\section*{Effective core potential from core--valence orthogonalisation}

\paragraph{General statement.}
Premises: real orbitals; a fixed symmetric Fock matrix $F$; orthonormal core orbitals $c$ on atom B with $F_{cc'}=0$ for $c\neq c'$; valence orbitals $\mu,\nu$ on other atoms. Schmidt orthogonalisation without renormalisation gives
\begin{equation}
|\mu'\rangle=|\mu\rangle-\sum_c|c\rangle S_{c\mu}.
\end{equation}
Define the residual core--valence coupling
\begin{equation}
G_{\mu c}=\langle\mu'|F|c\rangle=F_{\mu c}-S_{\mu c}F_{cc},\qquad G_{c\mu}=G_{\mu c}.
\end{equation}
Expand $\langle\mu'|F|\nu'\rangle$ and insert $F_{\mu c}=G_{\mu c}+S_{\mu c}F_{cc}$. The linear terms contribute $-2S_{\mu c}S_{c\nu}F_{cc}$, the quadratic term $+S_{\mu c}S_{c\nu}F_{cc}$. Hence $\langle\mu'|F|\nu'\rangle=F_{\mu\nu}+V_{\mu\nu}$ with
\begin{equation}
V_{\mu\nu}=-\sum_c\left(S_{\mu c}G_{c\nu}+G_{\mu c}S_{c\nu}\right)-\sum_c S_{\mu c}S_{c\nu}F_{cc}.
\end{equation}
The metric changes too:
\begin{equation}
\langle\mu'|\nu'\rangle=S_{\mu\nu}-\sum_c S_{\mu c}S_{c\nu}.
\end{equation}
For $G=0$ and $F_{cc}<0$, any real vector $x$ gives
\begin{equation}
x^{T}Vx=\sum_c|F_{cc}|\Big(\sum_\mu x_\mu S_{\mu c}\Big)^2\ge 0,
\end{equation}
so $V$ is repulsive.

\paragraph{Two-function model.}
Take one C 1s core $c$ and one H 1s function $\mu$, patterned on a C--H pair in methane; all other functions are left out. Write $s=S_{\mu c}$, $f=F_{cc}$, $e=F_{\mu\mu}$, $g=G_{\mu c}$, with $0<s<1$. In the basis $(c,\mu')$,
\begin{equation}
F'=\begin{pmatrix} f & g\\ g & e+v\end{pmatrix},\quad
S'=\begin{pmatrix}1&0\\0&1-s^2\end{pmatrix},\quad
v=-2sg-s^2f.
\end{equation}
This $v$ is the general $V_{\mu\mu}$ for a single core orbital. For $f<0$ it is repulsive if $g<s|f|/2$.

Dropping the coupling $g$ in $F'$, but keeping $v$, gives the valence level
\begin{equation}
w=\frac{e+v}{1-s^2}.
\end{equation}
The full secular equation is
\begin{equation}
(E-f)(E-w)=\frac{g^2}{1-s^2},
\end{equation}
with upper root
\begin{equation}
E_+=\frac{f+w}{2}+\sqrt{\frac{(w-f)^2}{4}+\frac{g^2}{1-s^2}}.
\end{equation}
At $g=0$ and $w>f$, $E_+=w$ and the level shift is
\begin{equation}
w-e=\frac{s^2(e-f)}{1-s^2}.
\end{equation}
The matrix element rises by $s^2|f|$; the metric turns this into a level shift governed by $e-f$.

\paragraph{Numbers.}
Assumed parameters: $s=0.06$, $f=-300$ eV, $e=-14$ eV, $g=-0.5$ eV. Then $F_{\mu c}=g+sf=-18.5$ eV. The potential is
\begin{equation}
v=\underbrace{0.060}_{-2sg}+\underbrace{1.080}_{s^2|f|}=1.140\ \text{eV}.
\end{equation}

\begin{center}
\begin{tabular}{lr}
Valence energy & eV\\ \hline
$e$, no core potential & $-14.0000$\\
$e+s^2|f|$, small-$G$ potential, unit metric & $-12.9200$\\
$e+v$, full potential, unit metric & $-12.8600$\\
$w$, full potential and metric & $-12.9065$\\
$E_+$, full two-function problem & $-12.9056$
\end{tabular}
\end{center}

The metric moves the level by $w-(e+v)=s^2w=-0.0465$ eV. The remaining difference is
\begin{equation}
E_+-w=\frac{g^2}{(1-s^2)(E_+-f)}=0.874\ \text{meV}.
\end{equation}
Thus $G$ enters $V$ in first order, whereas dropping the residual coupling changes the valence level in second order.

How does the valence level change with $g$ when the coupling in $F'$ is kept, and when it is dropped? The figure shows $E_+$ and $w$ against $g$, with $s=0.06$, $f=-300$ eV and $e=-14$ eV held fixed, and the value of $w$ at $g=0$ as a horizontal line. The level $w$ falls linearly as $g$ increases, while $E_+$ touches this line at $g=0$ and bends above it on both sides.

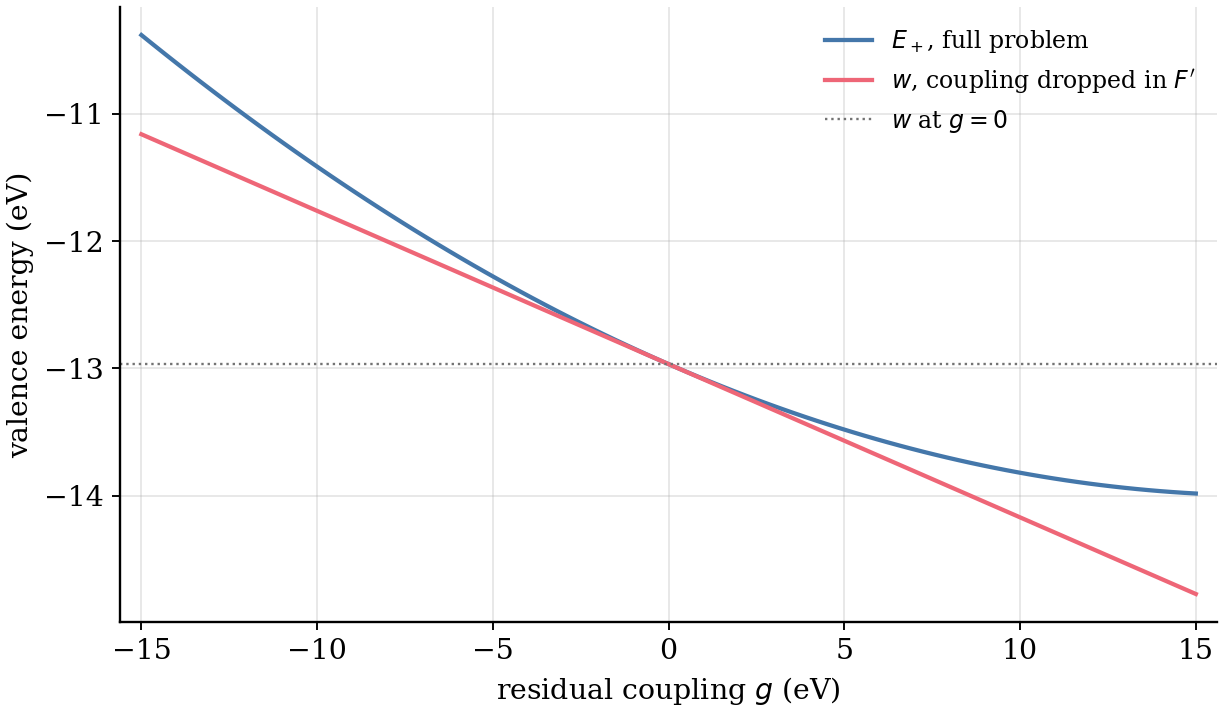

